# Edge force and substrate stress at a film edge

## Statement

A film of thickness $h$ covers the part $x>0$ of the flat surface of a thick substrate and ends at $x=0$. Far inside the film the normal stress along $x$ is $\sigma_0$, with tension counted positive. At distances from the edge that are large compared with $h$, the film loads the substrate surface like a tangential line force

$$F=\sigma_0 h$$

per unit length of edge, where positive $F$ points along $+x$, from the edge toward the film. The surface stress in the substrate at distance $d$ from the edge is

$$\sigma_{xx}=+\frac{2F}{\pi d}\ \text{ outside the film},\qquad \sigma_{xx}=-\frac{2F}{\pi d}\ \text{ beneath the film}.$$

A tensile film ($F>0$) puts the bare surface in tension and the covered surface in compression. A compressive film ($F<0$) reverses both signs.

## Premises and conventions

The $y$ axis points into the substrate, whose surface is $y=0$. The edge runs along $z$.

1. The substrate is a homogeneous, isotropic, linear-elastic half-space $y\ge 0$. It carries no body force and is free of stress apart from the stress caused by the film. Its deformation is plane strain in the $xy$ plane, and its stress vanishes at infinity.
2. The top face and the end face of the film are free of traction.
3. The film force per unit length of edge, $N(x)$, is the integral of the film's $\sigma_{xx}$ through its thickness. The ratio $N/(\sigma_0h)$ rises monotonically from 0 at $x=0$ to 1 at $x=\ell$ and stays 1 beyond. The change of film stress by substrate strain at $x>\ell$ is thus left out of the model.
4. The film exerts shear and normal tractions on the substrate within the end zone $0\le x\le\ell$ and none beyond it. The zone length is $\ell=mh$ with a fixed number $m$.

## Proof

### Step 1: the force delivered at the edge

Let $q(x)$ be the shear traction that the film exerts on the substrate, positive along $+x$. By Newton's third law the substrate exerts $-q$ on the film. The balance of a film slice between $x$ and $x+dx$ is

$$N(x+dx)-N(x)-q\,dx=0,\qquad\text{so}\qquad q=\frac{dN}{dx}.$$

The end face is free, hence $N(0)=0$. Integration over the end zone gives the total tangential force on the substrate:

$$\int_0^\ell q\,dx=N(\ell)-N(0)=\sigma_0h=F.$$

### Step 2: a tangential line force on the half-space

Place a force $F$ per unit length, directed along $+x$, at the origin. Use polar coordinates $x=r\cos\theta$, $y=r\sin\theta$ with $0\le\theta\le\pi$. Stresses derived from an Airy function $\phi$ through

$$\sigma_{rr}=\frac1r\frac{\partial\phi}{\partial r}+\frac1{r^2}\frac{\partial^2\phi}{\partial\theta^2},\qquad
\sigma_{\theta\theta}=\frac{\partial^2\phi}{\partial r^2},\qquad
\sigma_{r\theta}=-\frac{\partial}{\partial r}\left(\frac1r\frac{\partial\phi}{\partial\theta}\right)$$

satisfy equilibrium. Take $\phi=A\,r\theta\sin\theta$. Its derivatives are

$$\frac{\partial\phi}{\partial r}=A\theta\sin\theta,\qquad
\frac{\partial\phi}{\partial\theta}=Ar(\sin\theta+\theta\cos\theta),\qquad
\frac{\partial^2\phi}{\partial\theta^2}=Ar(2\cos\theta-\theta\sin\theta).$$

The terms in $\theta\sin\theta$ cancel in $\sigma_{rr}$, and the stresses are

$$\sigma_{rr}=\frac{2A\cos\theta}{r},\qquad \sigma_{\theta\theta}=0,\qquad \sigma_{r\theta}=0.$$

Compatibility in plane strain requires $\nabla^2(\sigma_{rr}+\sigma_{\theta\theta})=0$. This holds for $r>0$, because $\cos\theta/r$ is harmonic there. The surface consists of the rays $\theta=0$ and $\theta=\pi$. It is free of traction away from the origin, since $\sigma_{\theta\theta}$ and $\sigma_{r\theta}$ vanish.

The constant $A$ follows from the balance of a half-disc of radius $r$ around the load. The outward normal on its arc is the radial unit vector, so the balance along $x$ reads

$$F+\int_0^\pi\frac{2A\cos\theta}{r}\cos\theta\;r\,d\theta=F+\pi A=0,\qquad A=-\frac F\pi.$$

The balance along $y$ holds because $\int_0^\pi\cos\theta\sin\theta\,d\theta=0$. The moment about the origin vanishes because the traction on the arc is radial. The result is Flamant's solution for a tangential load:

$$\sigma_{rr}=-\frac{2F\cos\theta}{\pi r}.$$

On the surface the radial direction is parallel to the $x$ axis, so $\sigma_{xx}=\sigma_{rr}$. With $\cos\theta=1$, $r=x$ on the right and $\cos\theta=-1$, $r=-x$ on the left, both sides are given by

$$\sigma_{xx}(x,0)=-\frac{2F}{\pi x}.$$

### Step 3: normal tractions add nothing at the surface outside the end zone

For a line force $P$ along $+y$ at the origin, take $\phi=B\,r\theta\cos\theta$. The same differentiation gives

$$\sigma_{rr}=-\frac{2B\sin\theta}{r},\qquad \sigma_{\theta\theta}=\sigma_{r\theta}=0.$$

The function $\sin\theta/r$ is harmonic for $r>0$, so compatibility holds. The half-disc balance along $y$ is

$$P-2B\int_0^\pi\sin^2\theta\,d\theta=P-\pi B=0,\qquad B=\frac P\pi.$$

Hence $\sigma_{rr}=-2P\sin\theta/(\pi r)$, which is zero on both surface rays. By superposition, any distribution of normal traction within $0\le x\le\ell$ leaves $\sigma_{xx}(x,0)$ unchanged outside that interval.

### Step 4: superposition of the shear traction

A strip $ds$ at $x=s$ carries the force $q(s)\,ds$. Linearity and the result of Step 2 give, for a surface point outside the end zone,

$$\sigma_{xx}(x,0)=-\frac2\pi\int_0^\ell\frac{q(s)}{x-s}\,ds.$$

Write $q(s)=F\,g(s)$. Premise 3 makes $g\ge0$, and Step 1 makes $\int_0^\ell g\,ds=1$. At $x=-d$, outside the film,

$$\sigma_{xx}=\frac{2F}{\pi d}K_{\text{out}},\qquad K_{\text{out}}=\int_0^\ell\frac{g(s)}{1+s/d}\,ds.$$

At $x=d>\ell$, beneath the film,

$$\sigma_{xx}=-\frac{2F}{\pi d}K_{\text{in}},\qquad K_{\text{in}}=\int_0^\ell\frac{g(s)}{1-s/d}\,ds.$$

### Step 5: the far field

Since $0\le s\le\ell$ and $g$ is a nonnegative weight of total 1, each factor lies between the extreme values of its kernel:

$$\frac1{1+\ell/d}\le K_{\text{out}}\le1,\qquad 1\le K_{\text{in}}\le\frac1{1-\ell/d}.$$

Both factors tend to 1 as $\ell/d\to0$. Because $\ell=mh$ with fixed $m$, this is the limit $h/d\to0$. The two surface stresses therefore approach $+2F/(\pi d)$ and $-2F/(\pi d)$, whatever the shape of $g$. This proves the statement. $\blacksquare$

The elastic constants of the substrate have dropped out, because every condition used to fix the stress is free of them.

## Illustration: edge of a compressive thermal oxide on silicon

The silicon substrate is represented by the isotropic half-space of premise 1. The oxide is 100 nm thick, with an assumed compressive stress of magnitude 300 MPa, so $\sigma_0=$ −300 MPa. The edge force is

$$F=\sigma_0h= −30\ \text{N/m}.$$

The negative sign means that the oxide pushes the substrate surface away from the film, toward the bare side. At $d=$ 5000 nm the line-force formula gives

- outside the oxide: $\sigma_{xx}=2F/(\pi d)=$ −3.82 MPa, a compression;
- beneath the oxide: $\sigma_{xx}=-2F/(\pi d)=$ 3.82 MPa, a tension.

The bounds of Step 5 show how far the end zone can shift these values. Let the zone length be an assumed 3 film thicknesses, so that $\ell/d=$ 0.0600. For a shear traction spread evenly over the zone, $g=1/\ell$, and the integrals of Step 4 are

$$K_{\text{out}}=\frac d\ell\ln\!\left(1+\frac\ell d\right),\qquad K_{\text{in}}=-\frac d\ell\ln\!\left(1-\frac\ell d\right).$$

| Surface point | Line force (MPa) | Even traction (MPa) | Other bound (MPa) |
|---|---|---|---|
| outside the oxide | −3.82 | −3.71 | −3.60 |
| beneath the oxide | 3.82 | 3.94 | 4.06 |

In each row the line-force value is one bound and the last column is the other. Every shear distribution allowed by premise 3 with this zone length gives a stress between them. These stresses belong to the model with its assumed oxide stress and zone length.

With growing distance from the edge, the line-force and even-traction stresses draw together and decay toward zero, in tension beneath the oxide and in compression outside it. Nearer the edge, spreading the traction evenly raises the magnitude beneath the oxide and lowers it outside. The curves give the substrate surface stress against $d$ for an oxide thickness of 100 nm, $\sigma_0=$ −300 MPa and an end zone of 3 film thicknesses.

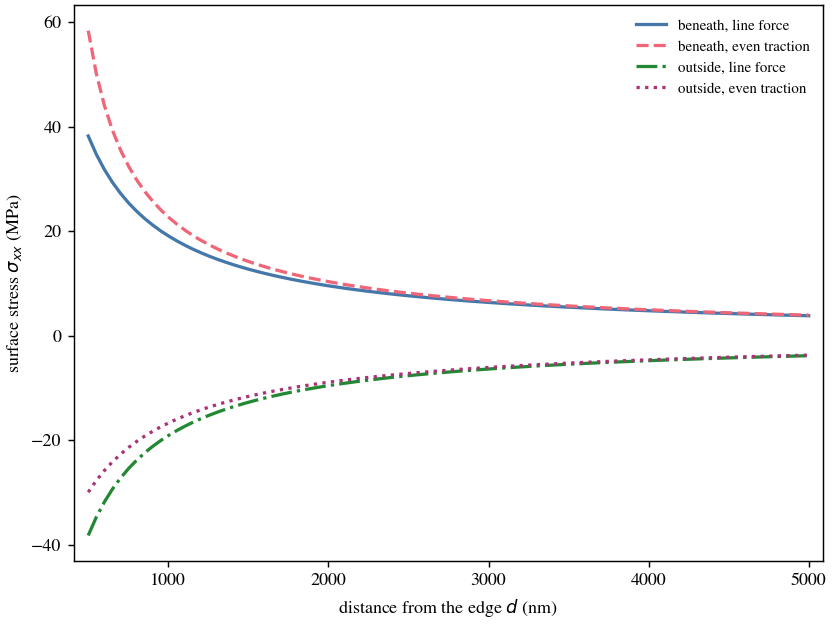

